\section{Model, conventions and result}

Consider a model point defect of threefold symmetry ($C_{3v}$) in a semiconductor, with one electron in a doubly degenerate orbital level. Two vibrational coordinates $x$ and $y$, both lengths and with a common effective mass $M$, displace the surrounding atoms and split the level. We write $z=x+iy=\rho e^{i\varphi}$ and denote complex conjugation by a bar. The gradient $\nabla$ acts in this plane, whose polar unit vectors are $\mathbf e_\rho$ and $\mathbf e_\varphi$.

At $\rho=0$ the level stays degenerate for every value of the coordinates that preserve the symmetry; this set of geometries is called the seam. We hold all coordinates other than $x$ and $y$ fixed and omit spin. We take the electronic space to be spanned by two real orthonormal states that do not depend on $x$ and $y$.

In this fixed basis the electronic Hamiltonian, including the potential energy of the nuclei, is a real symmetric matrix,
\begin{equation}
H=\Sigma\,\mathbf 1+\begin{pmatrix}h_1&h_2\\ h_2&-h_1\end{pmatrix},
\qquad h=h_1+ih_2 ,
\label{eq:H}
\end{equation}
where $\Sigma$, $h_1$ and $h_2$ are functions of $x$ and $y$. Its eigenvectors are the adiabatic states, and its eigenvalues are the adiabatic energies
\begin{equation}
V_1=\Sigma-\Delta,\qquad V_2=\Sigma+\Delta,\qquad \Delta=|h| .
\label{eq:V}
\end{equation}

We orient the axes and the two states so that a threefold rotation multiplies $z$ and $h$ by the same factor $e^{2\pi i/3}$ and a mirror reflection conjugates both. Among the monomials up to second order, $z$ and $\bar z^2$ acquire this factor, while $1$, $\bar z$, $z^2$ and $z\bar z$ do not. The mirror makes the coefficients real, so through second order
\begin{equation}
h=kz+\tfrac12 g\bar z^{2}.
\label{eq:h}
\end{equation}
We take the linear constant $k$ and the quadratic constant $g$ to be positive. The first term alone defines the linear vibronic model, whose energies $\Sigma\pm k\rho$ meet in a conical intersection. The ratio of the magnitudes of the two terms is
\begin{equation}
\epsilon=\frac{g\rho}{2k}.
\label{eq:eps}
\end{equation}

\subsection*{Derivative coupling}

Let the columns of a rotation matrix $B(x,y)$ define a new electronic basis. Differentiating $B^TB=\mathbf 1$ shows that $B^T\nabla B$ is antisymmetric, so
\begin{equation}
B^T\nabla B=J\,\mathbf f,\qquad
J=\begin{pmatrix}0&-1\\ 1&0\end{pmatrix},\qquad J^2=-\mathbf 1 .
\label{eq:f}
\end{equation}
The vector $\mathbf f$, an inverse length, is the derivative coupling of that basis. Write a state as $\Psi=B\chi$, where $\chi$ is a column of two nuclear wave functions. Then $\nabla\Psi=B(\nabla+J\mathbf f)\chi$, and the energy of a normalised state is
\begin{equation}
E=\int\left[\frac{\hbar^2}{2M}\bigl|(\nabla+J\mathbf f)\chi\bigr|^2
+\chi^\dagger B^THB\,\chi\right]dx\,dy .
\label{eq:E}
\end{equation}
A basis with $\mathbf f=0$ is called diabatic. The fixed basis is diabatic, but writing $H$ in it requires both $h_1$ and $h_2$, whereas the energies supply $|h|$ without its phase. We therefore seek a potential matrix built from the energies and the linear model, in a basis whose coupling stays bounded at the seam.

\subsection*{The result}

Let $\theta_0=\varphi/2$. For $0<\epsilon<1$ there is a single-valued basis, the regularised diabatic states, in which the potential matrix is
\begin{equation}
W=\frac{V_1+V_2}{2}\,\mathbf 1+\frac{V_2-V_1}{2}
\begin{pmatrix}\cos2\theta_0&\sin2\theta_0\\ \sin2\theta_0&-\cos2\theta_0\end{pmatrix}
\label{eq:W}
\end{equation}
and the residual derivative coupling obeys
\begin{equation}
|\mathbf f|\le\frac{3g}{4k}\,\frac{1}{1-\epsilon}.
\label{eq:bound}
\end{equation}
The last matrix in \eqref{eq:W} has trace $0$ and determinant $-1$, hence eigenvalues $\pm1$. The eigenvalues of $W$ are therefore $V_1$ and $V_2$ at every geometry. At $\rho=0$ the gap closes, and we give $W$ its limiting value $\Sigma\,\mathbf 1$.

\section{First derivation: subtracting the singular mixing angle}

This route diagonalises the quadratic model \eqref{eq:h}, isolates the singular part of the adiabatic coupling and removes it by a rotation.

\subsection*{Step 1: diagonalise}

In polar coordinates the real and imaginary parts of \eqref{eq:h} are
\begin{equation}
\begin{aligned}
h_1&=k\rho\cos\varphi+\tfrac12g\rho^2\cos2\varphi,\\
h_2&=k\rho\sin\varphi-\tfrac12g\rho^2\sin2\varphi .
\end{aligned}
\label{eq:polar}
\end{equation}
Squaring and adding, with $\cos\varphi\cos2\varphi-\sin\varphi\sin2\varphi=\cos3\varphi$, gives
\begin{equation}
\Delta=k\rho\sqrt D,\qquad D=1+2\epsilon\cos3\varphi+\epsilon^2 .
\label{eq:D}
\end{equation}
Since $D\ge(1-\epsilon)^2$, the gap is open for $0<\epsilon<1$. There we define the mixing angle $\theta$ and the rotation $R$ by
\begin{equation}
h_1=\Delta\cos2\theta,\qquad h_2=\Delta\sin2\theta,\qquad
R(\theta)=\mathbf 1\cos\theta+J\sin\theta .
\label{eq:theta}
\end{equation}
The double-angle formulas then give
\begin{equation}
R(\theta)^THR(\theta)=\begin{pmatrix}V_2&0\\ 0&V_1\end{pmatrix}.
\label{eq:diag}
\end{equation}
The first column of $R(\theta)$ is thus the upper adiabatic state and the second column the lower one. Because $R^T\nabla R=J\nabla\theta$, the coupling of the adiabatic basis is $\nabla\theta$.

\subsection*{Step 2: locate the singularity}

Differentiating \eqref{eq:theta} gives $h_1\nabla h_2-h_2\nabla h_1=2\Delta^2\nabla\theta$. From \eqref{eq:polar},
\begin{equation}
\begin{aligned}
h_1\partial_\rho h_2-h_2\partial_\rho h_1&=-\tfrac12kg\rho^2\sin3\varphi,\\
h_1\partial_\varphi h_2-h_2\partial_\varphi h_1&=k^2\rho^2\,(1-\epsilon\cos3\varphi-2\epsilon^2).
\end{aligned}
\end{equation}
We divide by $2\Delta^2=2k^2\rho^2D$, and the angular component by a further factor $\rho$. The bracket in the second line equals $D-3\epsilon(\cos3\varphi+\epsilon)$, so
\begin{equation}
\nabla\theta=\frac{\mathbf e_\varphi}{2\rho}
-\frac{g}{4kD}\Bigl[\sin3\varphi\;\mathbf e_\rho+3(\cos3\varphi+\epsilon)\,\mathbf e_\varphi\Bigr].
\label{eq:grad}
\end{equation}
The first term diverges as $1/\rho$ and contains neither $k$ nor $g$. In \eqref{eq:E} its square produces $\hbar^2|\chi|^2/(8M\rho^2)$, whose integral diverges logarithmically for a continuous $\chi$ that is nonzero at the seam.

\subsection*{Step 3: rotate back}

Rotate the adiabatic pair back through an angle $\beta(\varphi)$ that is independent of $\rho$. The new basis is $B=R(\theta)R(-\beta)=R(\theta-\beta)$, and its coupling is $\nabla\theta-\beta'(\varphi)\,\mathbf e_\varphi/\rho$. By \eqref{eq:grad}, this stays bounded as $\rho\to0$ if and only if $\beta'=1/2$. Setting the integration constant to zero gives $\beta=\varphi/2=\theta_0$. This angle solves \eqref{eq:theta} for $g=0$, so it is the mixing angle of the linear model.

With \eqref{eq:diag}, the potential matrix in the new basis is
\begin{equation}
B^THB=R(\theta_0)\begin{pmatrix}V_2&0\\ 0&V_1\end{pmatrix}R(\theta_0)^T .
\end{equation}
Its diagonal entries are $\Sigma\pm\Delta(\cos^2\theta_0-\sin^2\theta_0)$ and its off-diagonal entries are $2\Delta\sin\theta_0\cos\theta_0$. These are the entries of \eqref{eq:W}.

\subsection*{Step 4: check that the basis is single-valued}

Put $\delta=\theta-\theta_0$. The angle-difference formulas and \eqref{eq:polar} give $\Delta\cos2\delta=k\rho(1+\epsilon\cos3\varphi)$ and $\Delta\sin2\delta=-k\rho\,\epsilon\sin3\varphi$. The first expression is positive for $0<\epsilon<1$, so we may choose the branch
\begin{equation}
\delta=-\frac12\arctan\frac{\epsilon\sin3\varphi}{1+\epsilon\cos3\varphi}.
\label{eq:delta}
\end{equation}
This function is periodic in $\varphi$ and tends to zero at the seam. On one circuit of the seam, $\theta=\varphi/2+\delta$ therefore grows by $\pi$, and both adiabatic states change sign; this is the geometric phase. The factor $R(-\theta_0)$ changes sign as well, so $B=R(\delta)$ returns to itself.

\subsection*{Step 5: bound the residual}

Subtracting $\nabla\theta_0=\mathbf e_\varphi/(2\rho)$ from \eqref{eq:grad} leaves
\begin{equation}
\mathbf f=\nabla\delta=-\frac{g}{4kD}\Bigl[\sin3\varphi\;\mathbf e_\rho+3(\cos3\varphi+\epsilon)\,\mathbf e_\varphi\Bigr].
\label{eq:res}
\end{equation}
Because $\sin^23\varphi+(\cos3\varphi+\epsilon)^2=D$, the squared length of the bracket is $9D-8\sin^23\varphi\le9D$. Hence $|\mathbf f|\le3g/(4k\sqrt D)$, and $\sqrt D\ge1-\epsilon$ yields \eqref{eq:bound}. Equality holds along the directions with $\cos3\varphi=-1$.

At the seam,
\begin{equation}
\lim_{\rho\to0}|\mathbf f|=\frac{g}{4k}\sqrt{1+8\cos^23\varphi}.
\label{eq:limit}
\end{equation}
The limit depends on the direction of approach and lies between $g/(4k)$ and $3g/(4k)$. The residual is thus bounded and of order $g/k$, but discontinuous at $\rho=0$.

\section{Second derivation: matching the spectral projectors}

This route starts again from \eqref{eq:H}. It constructs the basis by matrix algebra, without eigenvectors or mixing angles, and obtains the bound from inequalities.

\subsection*{Step 1: control the nonlinear part}

Write $h=kz+r(x,y)$, where the complex remainder $r$ and its first derivatives vanish at the origin. On a disc $\rho\le\rho_m$ with $g\rho_m<2k$, let $r$ be twice continuously differentiable, with
\begin{equation}
|\partial_u\partial_v r|\le g
\label{eq:curv}
\end{equation}
for the derivatives along any two unit directions $u$ and $v$. The choice $r=g\bar z^2/2$ satisfies this with equality. Integrating outward from the origin along a straight line, once and then twice, gives
\begin{equation}
|\partial_u r|\le g\rho,\qquad |r|\le\tfrac12g\rho^2 .
\label{eq:taylor}
\end{equation}
Define $w=r/(kz)$, so that $h=kz(1+w)$ and $|w|\le\epsilon<1$. The number $1+w$ then has a positive real part and a modulus of at least $1-\epsilon$. In particular, the gap is open throughout the disc except at its centre.

\subsection*{Step 2: build the projectors}

For the full problem and for the linear model, define
\begin{equation}
S=\frac1\Delta\begin{pmatrix}h_1&h_2\\ h_2&-h_1\end{pmatrix},\qquad
S_0=\frac1\rho\begin{pmatrix}x&y\\ y&-x\end{pmatrix}.
\label{eq:S}
\end{equation}
Both are symmetric and square to $\mathbf 1$, and $H=\Sigma\,\mathbf 1+\Delta S$. The matrices $P_\pm=(\mathbf 1\pm S)/2$ therefore project onto the upper and lower adiabatic states, and $P^0_\pm=(\mathbf 1\pm S_0)/2$ do so for the linear model. The matrix
\begin{equation}
A=P_+P_+^0+P_-P_-^0=\tfrac12(\mathbf 1+SS_0)
\end{equation}
takes each state of the linear model and projects it onto the corresponding state of the full problem. Using $S^2=S_0^2=\mathbf 1$, we find
\begin{equation}
SA=\tfrac12(S+S_0)=AS_0 .
\label{eq:inter}
\end{equation}

\subsection*{Step 3: normalise}

Multiplying out the matrices in \eqref{eq:S} gives $SS_0=c\,\mathbf 1+sJ$, with $c=(h_1x+h_2y)/(\rho\Delta)$ and $s=(h_2x-h_1y)/(\rho\Delta)$. These two real numbers combine into
\begin{equation}
c+is=\frac{h\bar z}{\rho\Delta}=\frac{1+w}{|1+w|}.
\label{eq:cs}
\end{equation}
Thus $c^2+s^2=1$, and $c>0$ by Step 1. It follows that $A^TA=\tfrac14[(1+c)^2+s^2]\,\mathbf 1=\tfrac12(1+c)\,\mathbf 1$, so
\begin{equation}
U=\frac{(1+c)\,\mathbf 1+sJ}{\sqrt{2(1+c)}}
\label{eq:U}
\end{equation}
is a rotation matrix proportional to $A$. It is single-valued because $c$ and $s$ are, and it tends to $\mathbf 1$ at the seam because $w$ tends to zero.

Equation \eqref{eq:inter} now reads $U^TSU=S_0$. Taking $B=U$ as the basis gives
\begin{equation}
U^THU=\Sigma\,\mathbf 1+\Delta S_0 .
\end{equation}
Since $x/\rho=\cos2\theta_0$ and $y/\rho=\sin2\theta_0$, this is \eqref{eq:W}.

\subsection*{Step 4: find the coupling}

Squaring \eqref{eq:U} gives $U^2=c\,\mathbf 1+sJ$. All combinations of $\mathbf 1$ and $J$ commute, so $(U^2)^T\nabla(U^2)=2U^T\nabla U$. With $c\nabla c+s\nabla s=0$, the left side equals $J(c\nabla s-s\nabla c)$. Comparison with \eqref{eq:f} yields
\begin{equation}
\mathbf f=\tfrac12(c\nabla s-s\nabla c)=\frac12\,\mathrm{Im}\,\frac{\nabla w}{1+w}.
\label{eq:fw}
\end{equation}
The last form follows from \eqref{eq:cs}: the combination $c\nabla s-s\nabla c$ is the imaginary part of the logarithmic derivative of $c+is$, and the real factor $|1+w|$ contributes nothing to it.

\subsection*{Step 5: bound the coupling}

For a unit direction $u$ we have $|\partial_u z|=1$. The quotient rule and \eqref{eq:taylor} then give
\begin{equation}
|\partial_u w|\le\frac{|\partial_u r|}{k\rho}+\frac{|r|}{k\rho^2}
\le\frac gk+\frac{g}{2k}=\frac{3g}{2k}.
\end{equation}
The powers of $\rho$ cancel in both terms, so no $1/\rho$ singularity survives. Insert this and $|1+w|\ge1-\epsilon$ into \eqref{eq:fw}, and choose $u$ along $\mathbf f$. The result is \eqref{eq:bound}, which completes the second derivation.

\section{Agreement of the routes and a worked example}

For the quadratic model, $w=\epsilon e^{-3i\varphi}$ and $|1+w|^2=D$. Then
\begin{equation}
\frac{\nabla w}{1+w}=\frac{g}{2k}\,\frac{e^{-3i\varphi}+\epsilon}{D}\,(\mathbf e_\rho-3i\,\mathbf e_\varphi),
\end{equation}
and half the imaginary part is \eqref{eq:res}. Moreover, \eqref{eq:cs} becomes $c+is=e^{2i\delta}$, so $U=R(\delta)$. The two routes produce the same states and the same residual.

For the model defect we assume $k=$ 1.5 eV/\AA, $g=$ 1 eV/\AA$^2$ and $M=$ 28 amu. The condition $\epsilon<1$ then means $\rho<$ 3 \AA. By \eqref{eq:limit}, the residual at the seam lies between 0.167 and 0.500 \AA$^{-1}$.

The table follows the direction $\varphi=\pi/3$, along which \eqref{eq:bound} is an equality. There the adiabatic coupling is $1/(2\rho)+|\mathbf f|$, the gap of both $H$ and $W$ is $2k\rho(1-\epsilon)$, and the gap of the linear model is $2k\rho$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho$ (\AA) & $|\nabla\theta|$ (\AA$^{-1}$) & $|\mathbf f|$ (\AA$^{-1}$) & Gap of $W$ (meV) & Linear gap (meV)\\
\hline
0.01 & 50.5 & 0.502 & 29.9 & 30\\
0.1 & 5.52 & 0.517 & 290 & 300\\
0.3 & 2.22 & 0.556 & 810 & 900\\
\hline
\end{tabular}
\end{center}

From the outermost to the innermost radius, the adiabatic coupling grows by a factor of 22.7, while the residual decreases.

The magnitude of the derivative coupling is plotted against $\rho$ for $k=$ 1.5 eV/\AA\ and $g=$ 1 eV/\AA$^2$, in the adiabatic basis along $\varphi=\pi/3$ and in the regularised basis along three directions. Towards the seam $|\nabla\theta|$ diverges as $1/(2\rho)$, whereas $|\mathbf f|$ levels off at 0.500 \AA$^{-1}$ for $\varphi=0$ and $\pi/3$ and at 0.167 \AA$^{-1}$ for $\varphi=\pi/6$. The residual along $\varphi=\pi/3$ is the bound \eqref{eq:bound} itself, and both curves for this direction rise at the largest radii as $\epsilon$ grows towards $1$.

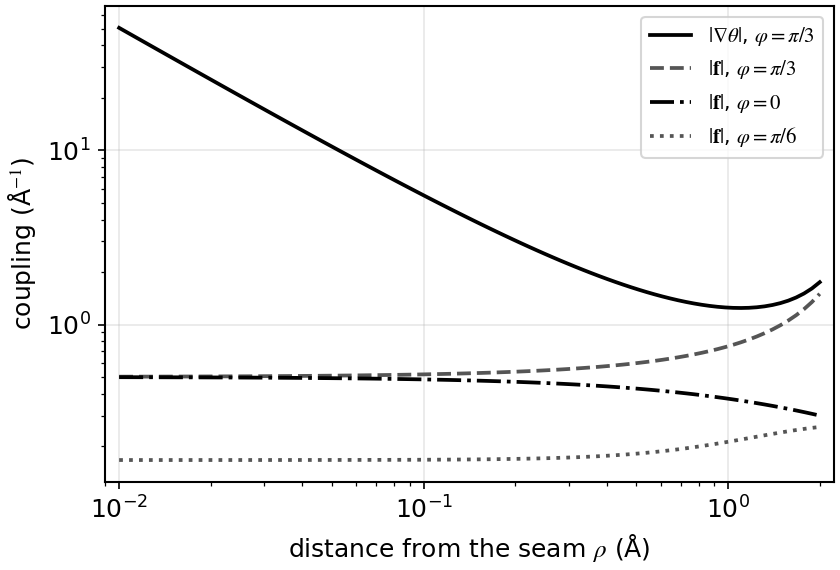

The bound also limits the effect of dropping $\mathbf f$ from \eqref{eq:E}. Let $\chi$ be normalised and vanish outside $\rho\le\rho_m$, and let $f_m$ be the right side of \eqref{eq:bound} at $\rho_m$. Denote the kinetic energy with and without $\mathbf f$ by $T_f$ and $T_0$. The norm of $J\mathbf f\chi$ is at most $f_m$, so the triangle inequality gives $|\sqrt{T_f}-\sqrt{T_0}|\le\sqrt{E_f}$ with $E_f=\hbar^2f_m^2/(2M)$. Therefore
\begin{equation}
|T_f-T_0|\le2\sqrt{T_0E_f}+E_f .
\label{eq:err}
\end{equation}
For $\rho_m=$ 0.3 \AA\ the model has $E_f=$ 0.0230 meV. For a state with an assumed $T_0=$ 20 meV, dropping the residual changes the energy expectation value by at most 1.38 meV.

\section{What each route assumes}

\subsection*{Premises common to both}

Both routes use two electronic states, a real Hamiltonian, and an underlying basis that is independent of the two active coordinates. Both measure $\rho$ and $\varphi$ from the seam and hold the remaining coordinates fixed. Neither restricts the mean energy $\Sigma$, because a multiple of the unit matrix is unchanged by rotation.

Both require a circular cone with $k>0$. If $k=0$, equation \eqref{eq:h} gives $\theta=-\varphi$, and subtracting $\theta_0$ leaves the singular coupling $-3\mathbf e_\varphi/(2\rho)$.

Both require $\epsilon<1$. In the quadratic model $D$ vanishes at $\rho=2k/g$ for $\varphi=\pi/3$, $\pi$ and $5\pi/3$. These points are three further intersections, and \eqref{eq:res} diverges on approaching them. The rotation through $\theta_0$ thus regularises the central intersection and leaves these three singular.

\subsection*{The mixing-angle route}

The first route takes the quadratic form \eqref{eq:h} as the whole of $h$, so it assumes threefold symmetry and the absence of higher terms. It also needs a continuous branch of $\theta$, with the sign change of the adiabatic states tracked around the seam. From these premises it obtains the residual at every point and shows that the bound is attained. It also shows that $\theta_0$ is, up to a constant, the unique angle independent of $\rho$ that removes the singularity.

\subsection*{The projector route}

The second route assumes the linear term $kz$ and the curvature limit \eqref{eq:curv}. It needs no sign convention for the adiabatic states, because a projector is unchanged when its state changes sign. It needs no symmetry of the remainder: $r=gx^2/2$ breaks the threefold symmetry and still satisfies \eqref{eq:curv}.

In this route $g$ is an upper limit on second derivatives, so higher terms are admitted. A cubic term $\gamma z^2\bar z$, for example, has second derivatives consisting of six terms, each of modulus $|\gamma|\rho$. When it is added to \eqref{eq:h}, the matrix \eqref{eq:W} retains its form, and \eqref{eq:bound} and \eqref{eq:err} hold with $g$ replaced throughout by $g+6|\gamma|\rho_m$, provided that $(g+6|\gamma|\rho_m)\rho_m<2k$.